# The straightened exponent in the leakage of a tapered via liner

**What is being integrated.** A cylindrical via has diameter $d$ and depth $L$. The height $z$ is measured upward from the floor. The liner has thickness $t=t_b+mz$ with $m>0$, and reaches $t_t=r\,t_b$ at the top. We take the voltage $V>0$ across the liner to be the same at every height, the local field to be $V/t$, and the area of a strip to be $\pi d\,\mathrm{d}z$. The local current density is $J=J_0\exp(gV/t)$, with positive constants $J_0$ and $g$. The current through the floor is not counted. The sidewall current is then

$$I=\pi d\,J_0\int_0^L \exp\!\left(\frac{gV}{t_b+mz}\right)\mathrm{d}z. \tag{1}$$

The short formula for it is

$$I_0=\pi d\,\ell\,J_0\,e^{1/\varepsilon},\qquad \varepsilon=\frac{t_b}{gV},\qquad \ell=\frac{t_b^2}{gVm}. \tag{2}$$

This is the current that a band of height $\ell$, the leaking length, would pass at the current density found at the foot of the wall. The assumption examined here is $\varepsilon\ll1$.

**Where the assumption enters.** Put $y=z/\ell$. Since $m\ell=\varepsilon t_b$, the thickness is $t=t_b(1+\varepsilon y)$, so $\varepsilon$ is the fractional thickening of the liner over one leaking length. The exponent splits into three terms:

$$\frac{gV}{t}=\frac{1}{\varepsilon(1+\varepsilon y)}=\frac1\varepsilon-y+\frac{\varepsilon y^2}{1+\varepsilon y}. \tag{3}$$

Dropping the last term replaces the curve $1/t$ by its tangent at the floor, and this is the step that uses $\varepsilon\ll1$. What remains is the integral of $e^{-y}$, which gives $I_0(1-e^{-L/\ell})$. The second assumption, $\ell\ll L$, removes the bracket and leaves (2).

**The sign of the error, and a first estimate.** The dropped term is positive for every $z>0$. The tangent therefore understates the current density everywhere above the floor. Expanding the integrand to first order in $\varepsilon$ at fixed $y$ gives $e^{-y}(1+\varepsilon y^2)$, and

$$\int_0^\infty e^{-y}\,(1+\varepsilon y^2)\,\mathrm{d}y=1+2\varepsilon.$$

The factor 2 is the mean of $y^2$ under the weight $e^{-y}$.

**Why that estimate needs a proof.** The full integrand in (1) exceeds 1 at every height, so the integral diverges if $L\to\infty$ at fixed slope. The infinite upper limit cannot be taken before expanding. We keep $L$ finite and let $\varepsilon\to0$ at a fixed thickness ratio $r>1$. Because

$$\frac{L}{\ell}=\frac{r-1}{\varepsilon},$$

this limit also secures $\ell\ll L$.

**A variable that keeps the whole exponent.** Let $s$ be the amount by which the exponent has fallen from its value at the floor:

$$s=\frac{gV}{t_b}-\frac{gV}{t}=\frac{y}{1+\varepsilon y},\qquad y=\frac{s}{1-\varepsilon s},\qquad \mathrm{d}y=\frac{\mathrm{d}s}{(1-\varepsilon s)^2}.$$

With no approximation to (1), the ratio of the full current to the short formula becomes

$$R\equiv\frac{I}{I_0}=\int_0^S\frac{e^{-s}}{(1-\varepsilon s)^2}\,\mathrm{d}s,\qquad S=\frac{1-1/r}{\varepsilon}=\frac{L}{r\ell}. \tag{4}$$

The factor $(1-\varepsilon s)^{-2}$ equals $(t/t_b)^2$: where the liner is thicker, each further unit of fall in the exponent takes a longer stretch of wall. Equation (4) fixes $R$ from $\varepsilon$ and $r$. A deeper via with the same two end thicknesses and the same $gV$ thus has the same relative error.

**The first correction, with its remainder.** For $x=\varepsilon s$, use the identity

$$\frac{1}{(1-x)^2}=1+2x+x^2q(x),\qquad q(x)=\frac{2}{1-x}+\frac{1}{(1-x)^2}.$$

The first two terms are integrated with $\int_0^S e^{-s}\mathrm{d}s=1-e^{-S}$ and $\int_0^S s\,e^{-s}\mathrm{d}s=1-(1+S)e^{-S}$. This gives

$$R=1+2\varepsilon-E+\rho, \tag{5}$$

$$E=e^{-S}\,[1+2\varepsilon(1+S)],\qquad \rho=\varepsilon^2\int_0^S s^2e^{-s}q(\varepsilon s)\,\mathrm{d}s.$$

The end term $E$ arises because the wall stops at the top, and $\rho$ collects the higher powers of $\varepsilon$. Along the wall $x$ runs from 0 to $1-1/r$, and $q$ rises from 3 to $r^2+2r$. Hence

$$3\varepsilon^2P\le\rho\le(r^2+2r)\,\varepsilon^2P, \tag{6}$$

where $P=\int_0^S s^2e^{-s}\mathrm{d}s=2-(S^2+2S+2)e^{-S}$ is less than 2. At fixed $r$, $S$ grows as $1/\varepsilon$, so $E$ vanishes faster than any power of $\varepsilon$, while $\rho$ is of order $\varepsilon^2$. Under the premises of (1), and for $\varepsilon\to0$ at fixed $r>1$, the result is

$$\boxed{\,I=\pi d\,J_0\,e^{gV/t_b}\,\frac{t_b^2}{gVm}\left[1+\frac{2t_b}{gV}+O(\varepsilon^2)\right]} \tag{7}$$

The relative correction $2t_b/(gV)$ does not contain the slope $m$.

**A closed form to compare with.** Substitute $u=gV/t=1/\varepsilon-s$ in (4). The exponential integral $\mathrm{Ei}(u)$ has derivative $e^u/u$, so $\mathrm{Ei}(u)-e^u/u$ has derivative $e^u/u^2$, and

$$R=\frac{e^{-1/\varepsilon}}{\varepsilon^2}\left[\mathrm{Ei}(u)-\frac{e^u}{u}\right]_{u=1/(r\varepsilon)}^{u=1/\varepsilon}. \tag{8}$$

**How large the correction is.** Take a model of a low-temperature oxide liner that tapers from 300 nm at the top to 150 nm at the floor over 100 µm, held at 30 V. We assume $g$ = 50 nm/V, $J_0$ = 1 × 10⁻¹⁰ A/cm² and $d$ = 10 µm. The numbers that follow belong to this model.

The slope is 0.0015, $\varepsilon$ = 0.10 and $\ell$ = 10 µm. The short formula gives 6.92 × 10⁻¹² A. The first correction adds 20% and brings this to 8.30 × 10⁻¹² A, while (8) gives 8.77 × 10⁻¹² A. Measured against the full current, the short formula is low by 21.1% and the corrected one by 5.3%. The remainder is $\rho$ = 0.0818, inside the bounds 0.0525 and 0.140 from (6).

**Which assumption carries the error.** Here $L/\ell$ = 10, so removing the bracket $1-e^{-L/\ell}$ changes the straightened integral by a fraction 4.5 × 10⁻⁵. That is less than a thousandth of $R-1$, so nearly all the error comes from straightening the exponent. The tangent also misjudges the top of the wall. It puts the current density there at $e^{-L/\ell}$ of the value at the floor, whereas the local law gives $e^{-S}$ = 0.0067, a factor 148 higher.

**An agreement that comes from cancellation.** The terms of (5) for the same liner at three voltages are:

| $V$ (V) | $2\varepsilon$ | $E$ | $\rho$ | $R-1$ from (8) |
|---|---|---|---|---|
| 15 | 0.400 | 0.197 | 0.195 | 0.398 |
| 30 | 0.200 | 0.0148 | 0.0818 | 0.267 |
| 60 | 0.100 | 9.53 × 10⁻⁵ | 0.0190 | 0.119 |

The first correction lies closest to $R-1$ in the first row, where $\varepsilon$ is largest. In that row $E$ and $\rho$ are each about half of $2\varepsilon$ and nearly cancel. In the last row both are small compared with $2\varepsilon$ (each is below a quarter of it), which is the ordering that (7) describes.

The plot below shows $R-1$ from (8) and the terms $2\varepsilon$, $E$ and $\rho$ against $\varepsilon$ at fixed $r$ = 2, with points for the three rows of the table. The full result approaches $2\varepsilon$ as $\varepsilon\to0$ and lies above it as long as $\rho$ exceeds $E$. Near $\varepsilon$ = 0.20, the value in the first row, it merely crosses the line $2\varepsilon$, and beyond that the growing end term pulls it below.

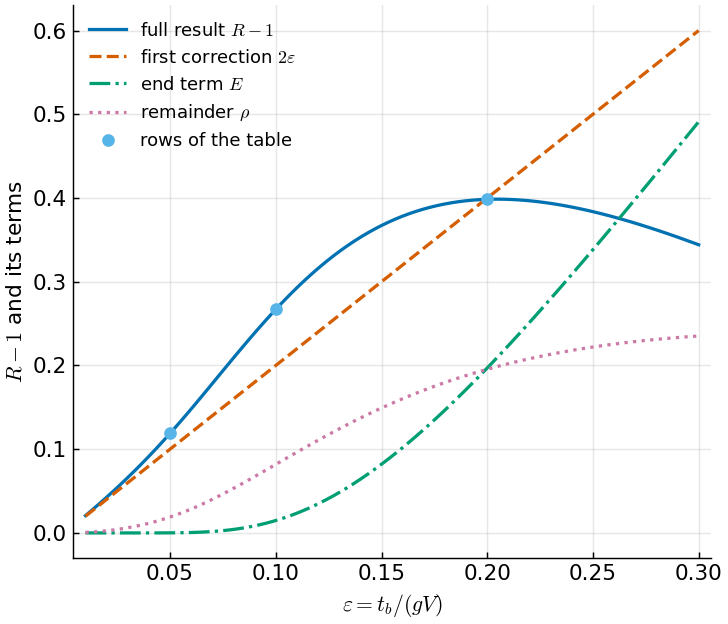

**What the correction does to the localisation.** The mean height of the leakage, weighted by current, is

$$\bar z=\frac{\ell}{R}\int_0^S\frac{s\,e^{-s}}{(1-\varepsilon s)^3}\,\mathrm{d}s.$$

In the same limit as before, $(1-\varepsilon s)^{-3}=1+3\varepsilon s+\dots$ makes the integral $1+6\varepsilon+O(\varepsilon^2)$. Dividing by $R$ gives

$$\bar z=\ell\,[1+4\varepsilon+O(\varepsilon^2)].$$

The first relative correction to the mean height is twice that to the current. At 30 V the mean height is 10 µm at leading order, 14 µm with the first correction, and 16.0 µm from the full integral. A pure exponential puts the fraction $1-1/e$, or 63%, of the current within one leaking length of the floor. The full integrand puts 51% there.

**What it does to the current–voltage slope.** Differentiating (1) shows that $\mathrm{d}\ln I/\mathrm{d}\ln V$ is the current-weighted mean of $gV/t=1/\varepsilon-s$. The weight in (4) gives $s$ the mean $(1+4\varepsilon)/(1+2\varepsilon)$ to first order, so

$$\frac{\mathrm{d}\ln I}{\mathrm{d}\ln V}=\frac1\varepsilon-1-2\varepsilon+O(\varepsilon^2).$$

The short formula supplies the first two terms, which make 9 at 30 V. The correction lowers this to 8.80, and the full integral gives 8.79. Relative to the leading slope the change is of order $\varepsilon^2$, one order smaller than the change in the current itself.